## Why does the deep tail of the emission depth distribution have the same slope at every emission angle?

**Question.** I am modelling low-energy photoelectrons that leave a thick SiO$_2$ film. Their energy above the conduction band edge is less than the band gap. Without elastic scattering, the signal from depth $z$ in a direction with cosine $\mu_0$ to the surface normal falls as $e^{-z/(\lambda_i\mu_0)}$, so its slope depends on angle. With elastic scattering, I am told that the signal from large depth falls as $e^{-z/L}$ at every angle, with

$$L=\nu_0\lambda_i(1-w),\qquad w\,\nu_0\,\mathrm{artanh}(1/\nu_0)=1 .$$

Where does $\nu_0$ come from, why does the angle drop out, and what are the limits for weak and strong elastic scattering?

---

**Answer.** The number $\nu_0$ is the discrete Case eigenvalue of the transport problem. It marks a pole in the Laplace transform of the depth distribution. The angle changes the strength of that pole and leaves its position alone.

### 1. Premises

1. The oxide is homogeneous and fills $z>0$, with a flat surface at $z=0$. Electrons are classical particles that fly straight between independent random events.
2. Creating a free electron–hole pair costs at least the band gap. An electron with less energy than that above the conduction band edge cannot pay for it. "Removal" therefore means any other event that traps the electron or takes it out of the recorded energy window, such as emission of an optical phonon. Its mean free path is $\lambda_i$.
3. Elastic events have mean free path $\lambda_{tr}$ and send the electron into a uniformly random direction. The mean scattering cosine is then zero, so this length is also the transport mean free path.
4. Photoelectrons start in uniformly random directions.
5. Every electron that reaches the surface leaves, undeflected, and does not return. The outward direction cosine $\mu_0$ satisfies $0<\mu_0\le1$.

Both mean free paths are finite and independent of depth and direction. Event rates per unit path add, so the total mean free path $\lambda_t$ and the probability $w$ that an event is elastic are

$$\frac1{\lambda_t}=\frac1{\lambda_i}+\frac1{\lambda_{tr}},\qquad w=\frac{\lambda_t}{\lambda_{tr}}=\frac{\lambda_i}{\lambda_i+\lambda_{tr}},\qquad \lambda_t=\lambda_i(1-w).$$

Hence $0<w<1$. I measure depth as $\tau=z/\lambda_t$.

### 2. An equation for the depth distribution

Let $\phi(\tau)$ be $4\pi$ times the expected number of recorded electrons per unit solid angle around the direction $\mu_0$, for one photoelectron started at depth $\tau$. As a function of depth, this is the emission depth distribution for that direction.

*Direct escape.* A fraction $d\Omega/4\pi$ of the electrons starts into the recorded solid angle $d\Omega$. The path to the surface is $\tau/\mu_0$ in units of $\lambda_t$, so the contribution to $\phi$ is $e^{-\tau/\mu_0}$.

*Escape after a first event.* For a random direction, the cosine is uniformly distributed between $-1$ and $1$. If its magnitude is $\mu$, the depth change $|x|$ up to the first event has density $e^{-|x|/\mu}/\mu$. Averaging over directions gives the density of the signed depth change,

$$K(x)=\frac12\int_0^1 e^{-|x|/\mu}\,\frac{d\mu}{\mu},\qquad \int_{-\infty}^{\infty}K(x)\,dx=\int_0^1d\mu=1 .$$

The event at depth $\tau'$ is elastic with probability $w$. The electron then has a random direction again, just like a fresh photoelectron at $\tau'$. Therefore

$$\phi(\tau)=e^{-\tau/\mu_0}+w\int_0^\infty K(\tau-\tau')\,\phi(\tau')\,d\tau',\qquad \tau>0. \tag{1}$$

Iterating (1) from $\phi_0=e^{-\tau/\mu_0}$ gives functions $\phi_n$ that include up to $n$ elastic events. They increase with $n$ and converge to $\phi$, because the term with $n$ events is at most $w^n$.

### 3. The eigenvalue

For $|\mathrm{Re}\,s|<1$ the transform of the kernel is

$$k(s)=\int_{-\infty}^{\infty}K(x)e^{sx}dx=\frac12\int_0^1\left[\frac1{1-s\mu}+\frac1{1+s\mu}\right]d\mu=\int_0^1\frac{d\mu}{1-s^2\mu^2}=\frac{\mathrm{artanh}\,s}{s}. \tag{2}$$

On the real interval $0<s<1$, $k$ rises continuously from 1 to infinity. Since $1/w>1$, there is one number $\kappa_0$ in this interval with

$$w\,k(\kappa_0)=1 .$$

With $\nu_0=1/\kappa_0>1$ this reads $w\,\nu_0\,\mathrm{artanh}(1/\nu_0)=1$.

Are there complex solutions of $wk(s)=1$ with $0<\mathrm{Re}\,s<1$? From (2),

$$\mathrm{Im}\,k(s)=\mathrm{Im}(s^2)\int_0^1\frac{\mu^2\,d\mu}{|1-s^2\mu^2|^2},$$

so $k(s)$ is real only if $s^2$ is real. With $\mathrm{Re}\,s>0$ that makes $s$ real. Thus $\kappa_0$ is the only zero of $1-wk(s)$ in this strip, and it is simple because $k'(\kappa_0)>0$.

### 4. A first bound

Take $0<\kappa<\kappa_0$, so that $wk(\kappa)<1$, and set $C=1/[1-wk(\kappa)]$. Then $\phi_0\le Ce^{-\kappa\tau}$, since $1/\mu_0\ge1>\kappa$ and $C>1$. If $\phi_n\le Ce^{-\kappa\tau}$, extending the integral to the whole line gives

$$\phi_{n+1}(\tau)\le e^{-\kappa\tau}+wk(\kappa)\,Ce^{-\kappa\tau}=Ce^{-\kappa\tau}.$$

By induction the bound holds for $\phi$ too. Hence

$$\Phi(s)=\int_0^\infty\phi(\tau)e^{s\tau}d\tau$$

converges absolutely for $\mathrm{Re}\,s<\kappa_0$.

### 5. The transformed equation

Define, for all real $\tau$, including negative values,

$$h(\tau)=w\int_0^\infty K(\tau-\tau')\phi(\tau')\,d\tau' .$$

For $\tau>0$, equation (1) says $h=\phi-e^{-\tau/\mu_0}$. For $\tau<0$, the definition of $K$ gives $0<h(\tau)\le e^{\tau}h(0)$. Introduce

$$S(s)=\int_0^\infty e^{-\tau/\mu_0+s\tau}d\tau=\frac{\mu_0}{1-\mu_0s},\qquad H(s)=\int_{-\infty}^0h(\tau)e^{s\tau}d\tau .$$

The second integral converges for $\mathrm{Re}\,s>-1$. Now transform $h$ in two ways for $-1<\mathrm{Re}\,s<\kappa_0$. The convolution theorem gives $wk(s)\Phi(s)$. Splitting the line at zero gives $\Phi(s)-S(s)+H(s)$. Equating the two,

$$[1-wk(s)]\,\Phi(s)=S(s)-H(s). \tag{3}$$

The right-hand side is analytic for $-1<\mathrm{Re}\,s<1$. Equation (3) therefore continues $\Phi$ up to $\mathrm{Re}\,s<1$, where its one possible singularity with $\mathrm{Re}\,s>0$ is a simple pole at $\kappa_0$.

### 6. From the pole to the exponential

Choose $0<a<\kappa_0<c<1$. The transform of $h$ has to fall off fast enough for the inversion contour to be moved from $\mathrm{Re}\,s=a$ to $\mathrm{Re}\,s=c$. In the strip between these lines, as $|\mathrm{Im}\,s|\to\infty$:

- $S(s)=O(1/|s|)$ by its formula.
- For $\tau<0$, $h$ increases with $\tau$. Integration by parts gives $H(s)=\frac1s\left[h(0)-\int_{-\infty}^0h'(\tau)e^{s\tau}d\tau\right]$, hence $|H(s)|\le2h(0)/|s|$.
- $\mathrm{artanh}\,s=\frac12\ln\frac{1+s}{1-s}$ stays bounded, so $k(s)=O(1/|s|)$.

By (3), $\Phi=O(1/|s|)$, and so $wk\Phi=O(1/|s|^2)$. This is absolutely integrable along vertical lines. Since $h$ is continuous, Laplace inversion gives

$$h(\tau)=\frac1{2\pi i}\int_{a-i\infty}^{a+i\infty}wk(s)\Phi(s)e^{-s\tau}ds .$$

Moving the line to $\mathrm{Re}\,s=c$ crosses the pole and adds minus its residue. The horizontal connecting pieces vanish. Near the pole, $1-wk(s)\approx-wk'(\kappa_0)(s-\kappa_0)$ and $wk(s)\to1$. The integral on the new line is $O(e^{-c\tau})$, and so is the direct term $e^{-\tau/\mu_0}$. Therefore

$$\phi(\tau)=A(\mu_0)\,e^{-\kappa_0\tau}+O(e^{-c\tau}),\qquad A(\mu_0)=\frac{S(\kappa_0)-H(\kappa_0)}{w\,k'(\kappa_0)} . \tag{4}$$

The exponential governs large depth provided that $A\ne0$. To check this, put $s=-\kappa_0$ in (3). Because $k$ is even, the left side vanishes there, so $H(-\kappa_0)=S(-\kappa_0)$. For real $s$, $H$ decreases with $s$ and $S$ increases, so

$$H(\kappa_0)<H(-\kappa_0)=S(-\kappa_0)<S(\kappa_0),$$

which means $A(\mu_0)>0$ for every $0<\mu_0\le1$.

Since $\kappa_0\tau=z/(\nu_0\lambda_t)$, the result in ordinary depth is

$$\boxed{\;\phi\sim A(\mu_0)\,e^{-z/L},\qquad L=\nu_0\lambda_t=\nu_0\lambda_i(1-w),\qquad w\,\nu_0\,\mathrm{artanh}(1/\nu_0)=1\;}$$

The equation for $\nu_0$ contains $w$ and no angle. The emission direction enters through the amplitude $A(\mu_0)$.

### 7. The two limits

Set $y=\mathrm{artanh}(1/\nu_0)$. The eigenvalue equation becomes $w=\tanh y/y$, and

$$\frac L{\lambda_i}=\frac{1-w}{\tanh y}=\coth y-\frac1y . \tag{5}$$

**Weak elastic scattering.** For $w\to0$ at fixed $\lambda_i$, $y\to\infty$ and (5) gives $L\to\lambda_i$. The order of limits matters. At $w=0$ itself, (1) reduces to $\phi=e^{-z/(\lambda_i\mu_0)}$, whose decay length is $\lambda_i\mu_0$. The angle-independent law is obtained by taking large depth first, at fixed $w>0$.

**Strong elastic scattering.** For $w\to1$, $y\to0$. Using $\lambda_{tr}/\lambda_i=(1-w)/w$ and (5),

$$\frac{L^2}{\lambda_i\lambda_{tr}}=\frac{w(1-w)}{\tanh^2y}=\frac{1-\tanh y/y}{y\tanh y}\;\longrightarrow\;\frac{y^2/3}{y^2}=\frac13 ,$$

because $\tanh y=y-y^3/3+\dots$. Hence $L$ approaches $\sqrt{\lambda_i\lambda_{tr}/3}$, in the sense that their ratio tends to 1.

### 8. Numbers for a model oxide

For a model SiO$_2$ film under the premises above, I assume a removal length $\lambda_i=$ 10 nm and a transport length $\lambda_{tr}=$ 2 nm. The results below belong to this model.

- The elastic probability per event is $w=$ 0.833, and the total mean free path is $\lambda_t=$ 1.67 nm.
- Solving $w\,\mathrm{artanh}(\kappa_0)=\kappa_0$ in the interval $0<\kappa_0<1$ gives $\kappa_0=$ 0.6586, so $\nu_0=$ 1.518.
- The asymptotic attenuation length is $L=\nu_0\lambda_t=$ 2.53 nm.

The strong-scattering formula $\sqrt{\lambda_i\lambda_{tr}/3}$ would give 2.58 nm, which is 2.0 % larger.

Does the tail really take the same slope at different emission angles? The plot shows numerical solutions of (1) for $\mu_0=1$ and $\mu_0=1/2$ with $\lambda_i=$ 10 nm and $\lambda_{tr}=$ 2 nm, the signals with the elastic events switched off at the same $\lambda_i$, and a line with the slope of $e^{-z/L}$, whose height is arbitrary. Without elastic events the two slopes differ at every depth, whereas the two solutions of (1) become parallel to the line at large depth and differ there only in height.

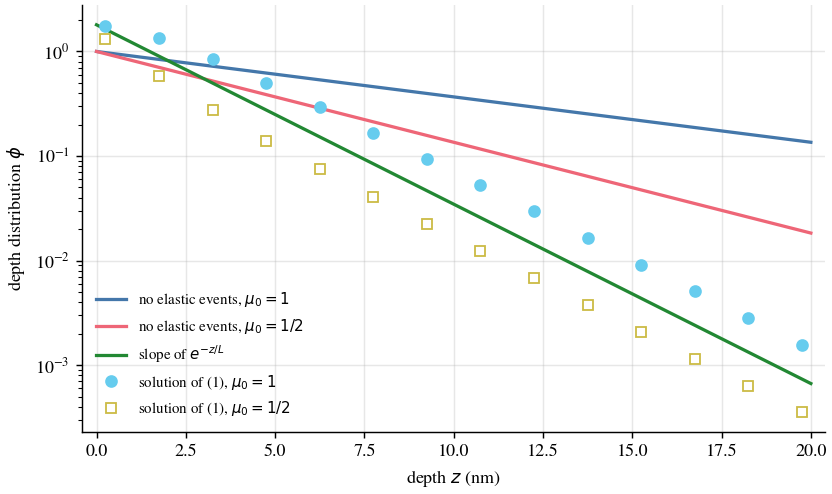

In the asymptotic region, placing the source 5 nm deeper multiplies the signal by $e^{-\Delta z/L}=$ 0.139, whatever the emission angle. With the elastic events switched off, the factor at normal emission would be $e^{-\Delta z/\lambda_i}=$ 0.607. At normal emission in this model, elastic scattering thus reduces the asymptotic attenuation length from 10 nm to **2.53 nm**.